# Sensitivity and the error of a rate constant

Trimethylaluminium adsorbs on hydroxylated alumina, and a microbalance reads the mass uptake once, at a time $t$ of our choice. How precisely does that reading fix the rate constant $k$? The curves below are calculated for first-order uptake, $m = M(1-e^{-kt})$, with rough typical values, a known saturation uptake $M$ and the same noise at all times.

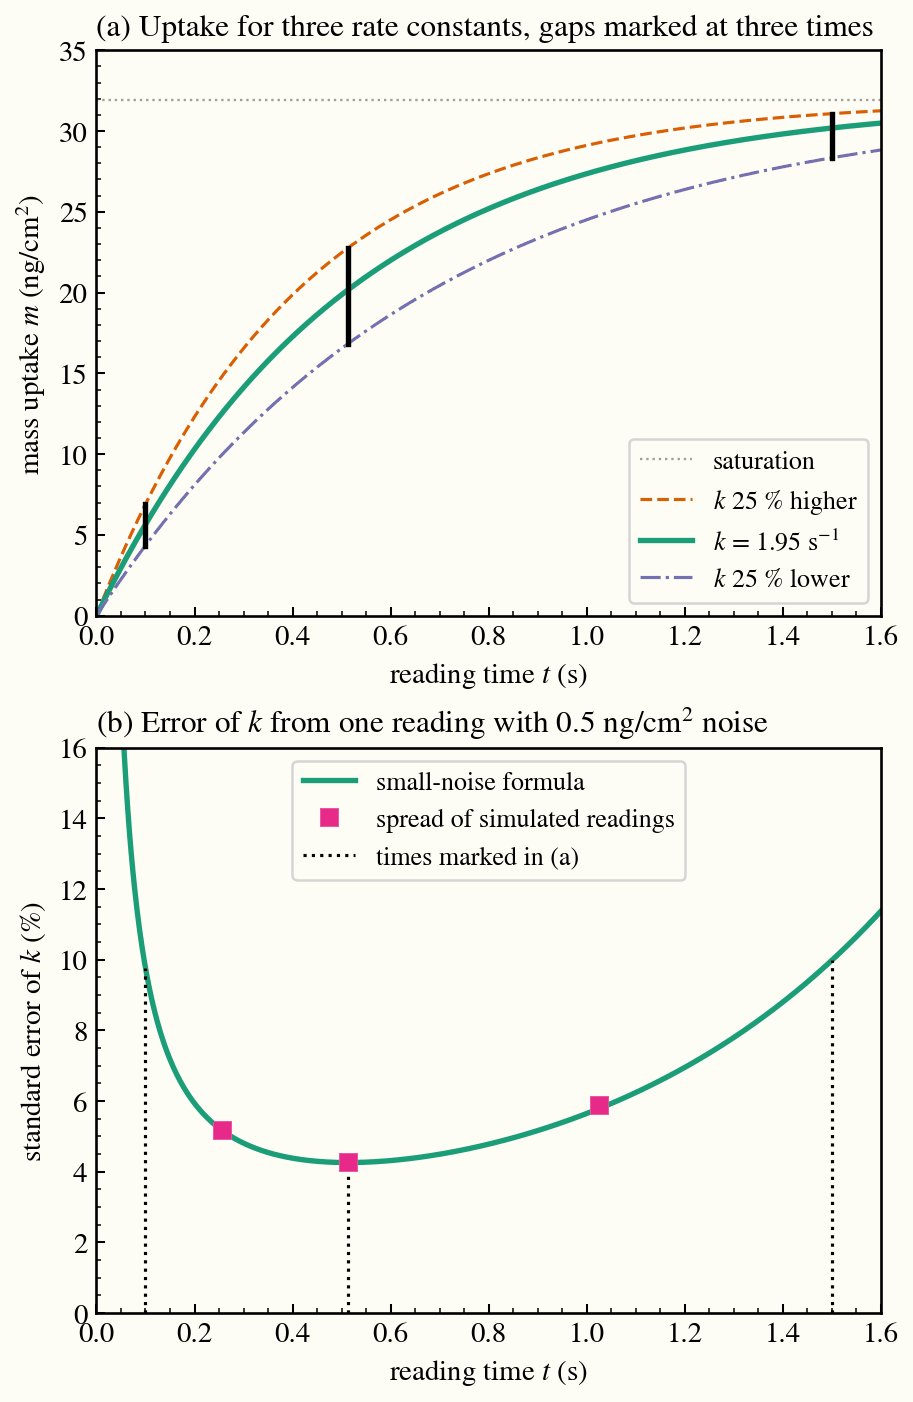

Each black bar in panel (a) is a length in ng/cm². It shows how far the reading moves when $k$ goes from 25 % below its central value to 25 % above, a change of 50 % in all. Call this length $\Delta m$. Noise of size $\sigma = 0.5$ ng/cm² then imitates a change in $k$ of about

$$\frac{\sigma_k}{k} \approx 50\,\% \times \frac{\sigma}{\Delta m}.$$

The middle bar runs from about 17 to 23 ng/cm², so $\Delta m \approx 6$ ng/cm² and the error should be about 4 %. Follow the middle dotted line in panel (b) up to the curve to check this.

Now compare the two outer bars. The uptake on the solid curve is more than five times larger at the right bar than at the left, yet the bars have nearly the same length. Their dotted lines in (b) accordingly end at nearly the same height. What fixes $k$ is the response of the signal to $k$, whatever the size of the signal itself. Early on, the surfaces have had little time to draw apart; late, all are nearly full. For small changes in $k$ the response is proportional to $t\,e^{-kt}$, which is largest at $t = 1/k$.

The bar rule gives about 9 % for the right bar, while the curve in (b) gives 10 %. The curve uses the response at the central $k$: if 10 % in $k$ moves the reading by 0.5 ng/cm², 25 % would move it by 1.25 ng/cm² either way. In (a) the piece above the solid curve is only about 0.9 ng/cm² long, but the piece below is about 1.8. The lower piece gains more than the upper one loses, so the whole bar is longer and its error smaller.